Predicting how the unity-gain points of a subthreshold inverter move

A static inverter consists of an n-channel device to ground and a p-channel device to the supply VDD. Its unity-gain points are the points of the transfer curve where dVout/dVin = −1. The upper one has input VIL and output VOH; the lower one has input VIH and output VOL. The question is how these points respond when one condition is changed and the others are held.

The starting case is a model silicon inverter at 300 K and 100 mV, with an assumed ideal slope factor n = 1. Cover each answer below until you have committed yourself to a sign and, where asked, a size.

THE MODEL

Let vt = kT/q, with k the Boltzmann constant, T the temperature and q the positive elementary charge. Both devices are in subthreshold, have the same n, and carry the currents

I_N = J_N exp[Vin/(n vt)] [1 − exp(−Vout/vt)]
I_P = J_P exp[(VDD − Vin)/(n vt)] [1 − exp(−(VDD − Vout)/vt)].

The positive prefactors J_N and J_P contain the device widths and thresholds and do not depend on Vin or Vout. Matched devices have J_N = J_P. No load current flows, so I_N = I_P.

This balance keeps the output between the rails: below ground I_N would be negative and I_P positive, and above VDD the signs would be reversed.

Measure voltages from the middle of the supply, in units of vt:

x = (Vin − VDD/2)/vt,  y = (Vout − VDD/2)/vt,  h = VDD/(2vt).

Then −h < y < h, and for matched devices the current balance gives

x = (n/2) {ln[1 − exp(y − h)] − ln[1 − exp(−y − h)]}.

Pause. You want the slope dy/dx, but the equation gives x as a function of y. What should you differentiate?

Answer. Differentiate x with respect to y. A slope dy/dx = −1 is the same condition as dx/dy = −1. The derivative is

dx/dy = −(n/2) {1/[exp(h − y) − 1] + 1/[exp(h + y) − 1]}.

Adding the fractions gives

dx/dy = −n [exp(h) cosh y − 1] / [exp(2h) − 2 exp(h) cosh y + 1].

The denominator is the product of exp(h − y) − 1 and exp(h + y) − 1, so it is positive. Setting dx/dy = −1 and collecting cosh y gives

(n + 2) exp(h) cosh y = exp(2h) + 1 + n.

Hence the two solutions are y = ±Y, with

Y = arcosh C,  C = [exp(h) + (1 + n) exp(−h)]/(n + 2),

VOH = VDD/2 + vt Y,  VOL = VDD/2 − vt Y.

Pause. For which supplies are these two distinct real points?

Answer. C must exceed 1. Factoring gives

C − 1 = [exp(h) − 1][exp(h) − 1 − n] / [(n + 2) exp(h)].

Since h > 0, the condition is exp(h) > 1 + n. The points also lie between the rails, because cosh h − C = n sinh h/(n + 2) is positive, so Y < h.

THE STARTING CASE

Here vt = 25.852 mV, h = 1.9341 and C = 2.4023. The output levels are

VOH = 89.376 mV,
VOL = 10.624 mV.

Putting y = Y and y = −Y into the equation for x gives the inputs VIL = 36.35 mV and VIH = 63.65 mV. Differences quoted below are formed before rounding.

TWO TOOLS FOR PREDICTION

The two outputs add up to VDD, so it is enough to follow VOL. Write it as

VOL = vt g,  g = h − Y.

First tool: the sign of dg/dh. Let D = dC/dh = [exp(h) − (1 + n) exp(−h)]/(n + 2) and S = √(C² − 1). Then dg/dh = 1 − D/S. Direct multiplication gives

S² = D² − n²/(n + 2)².

Where the points exist, exp(h) > 1 + n > 1, so D is positive. Therefore D > S > 0, and g falls as h rises.

Second tool: a floor for g. As h grows without bound, exp(−h) C tends to 1/(n + 2), and so does exp(−h) S. Since exp(Y) = C + S, exp(Y − h) tends to 2/(n + 2). Thus g tends to ln(1 + n/2). Because g falls towards this limit, at every finite supply with distinct points

VOL > vt ln(1 + n/2).

For the starting case this floor is 10.482 mV, which lies 0.142 mV below VOL.

CHANGE 1: RAISE THE SUPPLY

Raise VDD from 100 mV to 120 mV, with T and n held.

Pause. Does VOL rise with the supply, stay put or fall? How is the added supply voltage divided between the two output levels?

Reasoning. It is tempting to let both levels rise, since the midpoint VDD/2 rises. But vt is fixed and h increases, so g falls and VOL must fall. The floor limits the fall to less than 0.142 mV. Since VOH = VDD − VOL, the upper level rises by more than the supply does, and the excess equals the fall of VOL.

Prediction: VOH rises by between 20.000 mV and 20.142 mV.

Calculation. The new h is 2.3209, which gives

VOL = 10.546 mV, a fall of 0.078 mV,
VOH = 109.454 mV, a rise of 20.078 mV.

The rise of VOH lies inside the predicted interval. The added supply voltage goes into the separation of the levels, and the lower level moves slightly towards ground.

CHANGE 2: HEAT THE INVERTER

Return to 100 mV. Raise the temperature from 300 K to 360 K. Keep n fixed and let the devices remain matched; J_N and J_P may change with temperature, but their common value cancels.

Pause. If VOL were simply proportional to T, it would grow by the factor 1.20. Will the true factor in this model be smaller, equal or larger?

Reasoning. Two effects enter VOL = vt g. The factor vt grows in proportion to T. At fixed supply h = VDD/(2vt) shrinks, and the first tool says that g then grows. Both effects push VOL upwards, so the factor must exceed 1.20. Since the supply is fixed, VOH falls by the amount that VOL rises.

Prediction: VOL exceeds 12.749 mV.

Calculation. The new values are vt = 31.022 mV and h = 1.6117. They give

VOL = 12.920 mV, a rise of 2.296 mV,
VOH = 87.080 mV.

The growth factor is 1.216. Heating moves both unity-gain outputs towards the middle of the supply.

CHANGE 3: MAKE THE GATE CONTROL WEAKER

Return to 300 K and 100 mV. Replace n = 1 in both devices by an assumed n = 1.5.

Pause. Do the unity-gain outputs move towards the rails or towards the middle?

Reasoning. In the equation for x, a larger n stretches the input axis about its middle. At each fixed output the slope magnitude is divided by the same factor 1.50. The old unity-gain outputs therefore now have a slope magnitude below 1.

Which way is the curve steeper? In the formula for dx/dy, a larger cosh y raises the numerator and lowers the denominator. So |dx/dy| is smallest, and the curve steepest, at y = 0. The new points must lie closer to the middle: VOL rises and VOH falls. The formula agrees, since

∂C/∂n = −2 sinh h/(n + 2)² < 0.

For the size, use the floor for the new n, which is vt ln(1 + n/2) = 14.467 mV. The new VOL must lie above it.

Prediction: VOL rises by more than 3.843 mV.

Calculation. With the new n, C = 2.0797 and

VOL = 14.794 mV, a rise of 4.170 mV,
VOH = 85.206 mV.

The plot below shows VOL against the supply voltage for matched devices at 300 K, with n = 1 and n = 1.5. Each curve falls towards its own floor vt ln(1 + n/2), drawn as a horizontal line, as the supply rises. The curve for the larger n lies higher over the whole range shown.

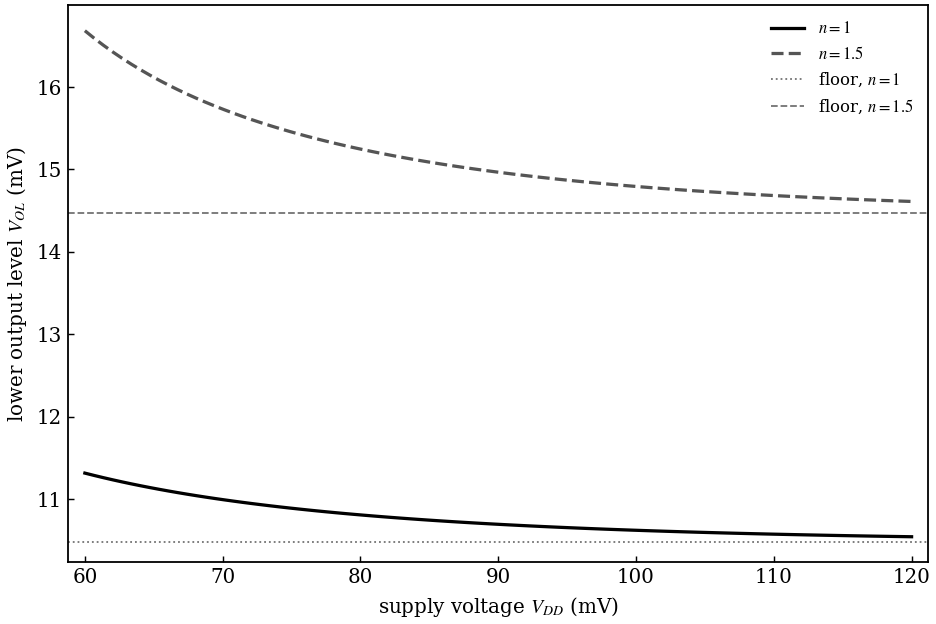

CHANGE 4: STRENGTHEN ONE DEVICE

Return to n = 1. Let the n-channel device have the larger prefactor, with an assumed ratio r = J_N/J_P = 4.

Pause. A stronger pull-down device seems bound to lower VOL. Does it?

Reasoning. Put r into the current balance. The equation for x gains one constant:

x = (n/2) {ln[1 − exp(y − h)] − ln[1 − exp(−y − h)] − ln r}.

Differentiation with respect to y removes that constant. The condition for unity gain is the same as before, so VOL and VOH do not move at all. What moves is the whole transfer curve, along the input axis, by

ΔVin = −(n vt/2) ln r.

The stronger n-channel device makes the output switch at a lower input.

Pause. What happens to the noise margins NML = VIL − VOL and NMH = VOH − VIH?

Reasoning. Both inputs fall while the outputs stay. NML loses the magnitude of the shift and NMH gains it; their sum is unchanged.

Calculation. The shift is -17.92 mV. Both margins start at 25.73 mV. Afterwards

VIL = 18.44 mV and VIH = 45.73 mV,
NML = 7.81 mV and NMH = 43.65 mV.

Setting NML to zero gives the ratio that uses up the lower margin: r = exp[2 NM/(n vt)] = 7.32, where NM is the matched margin.

If both prefactors are multiplied by the same positive number, r is unchanged. Then neither the outputs nor the inputs of the unity-gain points move.

CHANGE 5: LOWER THE SUPPLY FAR ENOUGH

Return to matched devices at 300 K with n = 1. Lower VDD from 100 mV to 30 mV.

Pause. Before using the formula for VOL, what must you check?

Reasoning. The points must exist. The steepest part of the curve is at y = 0, where the slope magnitude is

|dy/dx| = [exp(h) − 1]/n.

If this is below 1, no part of the curve reaches unity gain. The boundary is exp(h) = 1 + n, or

VDD = 2 vt ln(1 + n).

As the supply falls to this value, C tends to 1 and Y tends to 0. The two points approach each other and merge at the middle of the supply.

Calculation. The boundary lies at 35.84 mV, above the new supply. At 30 mV the largest slope magnitude is 0.786. The response is therefore not a shifted pair of levels but the loss of both unity-gain points. The noise margins defined by them no longer exist.

CHECK YOURSELF: COOL THE INVERTER

Take the starting case again and cool it from 300 K to 240 K, with VDD, n and matching held. Find an upper and a lower bound for VOL before calculating it.

Upper bound. Cooling lowers vt by the factor 0.800 and raises h, which lowers g as well. Hence VOL is less than 8.499 mV.

Lower bound. The floor at the new temperature is vt ln(1 + n/2) = 8.386 mV.

Calculation. The closed result gives VOL = 8.428 mV, between the two bounds. The upper level is VOH = 91.572 mV. Cooling at fixed supply thus moves the two outputs apart, the reverse of Change 2.

THE RESPONSES SIDE BY SIDE

Higher supply: VOL falls, VOH rises by more than the supply.
Higher temperature: VOL rises by more than in proportion to T, VOH falls.
Larger n: VOL rises, VOH falls.
Stronger n-channel device: VOL and VOH stay, VIL and VIH fall together.
Supply at or below 2 vt ln(1 + n): there is no pair of distinct unity-gain points.

The first three statements hold for matched devices while exp(h) > 1 + n before and after the change. The fourth needs the same condition on h but not matching.